Magnetic cutoff of electrons crossing a sheath

PROBLEM

In a magnetically enhanced silicon etcher, the sheath above the wafer is modelled as a planar gap of width d = 3 mm with a voltage U = 200 V across it. The wafer surface, at x = 0, is the cathode. The plasma edge is at x = d. A uniform, static magnetic field B lies parallel to the wafer surface.

An electron leaves the wafer at rest. Its motion is nonrelativistic and collisionless, and the potential φ(x) is static, with φ(0) = 0 and φ(d) = U.

(a) Find the field B_c above which the electron cannot reach the plasma edge, whatever the shape of φ(x).

(b) For B = 20 mT, find how far the electron gets from the wafer in two model profiles:
  • uniform ion density without electrons in the sheath, and zero electric field at the plasma edge: φ = U(2x/d − x²/d²)
  • uniform electric field: φ = Ux/d

(c) For B = 10 mT, find the electron's energy of motion normal to the wafer and its direction at the plasma edge in both profiles. Find also the transit time in the first profile.

SOLUTION

Conventions: the electron has charge −e and mass m, with e > 0. The magnetic field points along +z, and ω = eB/m.

(a) Cutoff field

The electric field is Eₓ = −dφ/dx. The Lorentz force −e(E + v × B) gives

m dvₓ/dt = e dφ/dx − eBv_y
m dv_y/dt = eBvₓ

There is no force along z, so v_z stays zero. Since vₓ = dx/dt, the second equation integrates from rest at x = 0 to

v_y = ωx.

The magnetic force does no work, so energy conservation reads

½m(vₓ² + v_y²) = eφ(x).

Inserting v_y gives

vₓ² = 2eφ(x)/m − ω²x².   (1)

To reach x = d, the electron needs vₓ² ≥ 0 there. Because φ(d) = U, this requires 2eU/m ≥ (eBd/m)², or B ≤ B_c with

B_c = √(2mU/e) / d.

For B > B_c the electron cannot reach the edge. The profile between the electrodes has dropped out: the argument uses the total voltage alone. With the data,

√(2mU/e) = 4.77 × 10⁻⁵ T m
B_c = (4.77 × 10⁻⁵ T m) / (0.00300 m) = 15.9 mT.

The condition B ≤ B_c is necessary for crossing. B < B_c is sufficient if the right side of (1) also stays positive for 0 < x < d and the electric field at the cathode pulls the electron away from it. Both profiles below meet these conditions for B < B_c.

(b) Turning points above cutoff

Let b = B/B_c and s = x/d. Since ω²d² = b²(2eU/m), equation (1) becomes

vₓ² = (2eU/m)[φ/U − b²s²].

The electron turns back at the first s > 0 where the bracket vanishes. Here b = (20 mT)/(15.9 mT) = 1.26.

Uniform ion density: the bracket is s[2 − (1 + b²)s], so
x_turn = d · 2/(1 + b²) = 2.32 mm.

Uniform electric field: the bracket is s(1 − b²s), so
x_turn = d/b² = 1.90 mm.

Both distances are smaller than d. The profile changes the turning point, but in both cases x_turn = d at b = 1, which is the same cutoff field.

The greatest distance from the wafer that the electron reaches within the sheath is plotted against B for both profiles, with U = 200 V and d = 3 mm held fixed. Up to B_c the two curves coincide at the plasma edge. Above B_c they separate, and the electron turns back closer to the wafer in the uniform electric field.

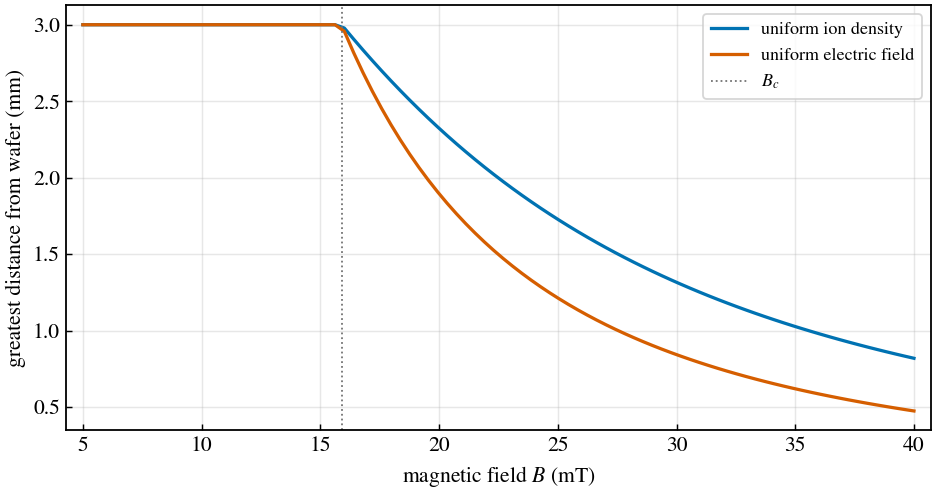

(c) Crossing below cutoff

Now b = (10 mT)/(15.9 mT) = 0.629. Both brackets in (b) are positive for 0 < s ≤ 1, so the electron crosses. At the edge its total kinetic energy is eU = 200 eV, of which the normal part is

½mvₓ² = eU(1 − b²) = 121 eV.

The remaining 79.1 eV belongs to motion parallel to the wafer. The angle θ between the velocity and the wafer normal follows from

sin θ = v_y/v = ωd/√(2eU/m) = b,

so θ = 39.0°. These results hold for both profiles, because they contain U and d but not the shape of φ.

For the transit time with uniform ion density, insert dφ/dx = (2U/d)(1 − x/d) and v_y = ωx into the first equation of motion:

d²x/dt² = 2eU/(md) − Ω²x,   Ω = √[(2eU/m)(1 + b²)] / d.

The solution that starts at rest at x = 0 is

x(t) = d(1 − cos Ωt)/(1 + b²).

Setting x = d gives cos Ωt = −b². The first arrival is therefore at

t = arccos(−b²)/Ω = 1.98 / (3.30 × 10⁹ s⁻¹) = 0.599 ns.

ANSWERS

(a) B_c = 15.9 mT.
(b) The electron turns back at 2.32 mm for uniform ion density and at 1.90 mm for uniform electric field.
(c) It reaches the edge with 121 eV of normal energy, at 39.0° to the wafer normal, in both profiles. The transit time for uniform ion density is 0.599 ns.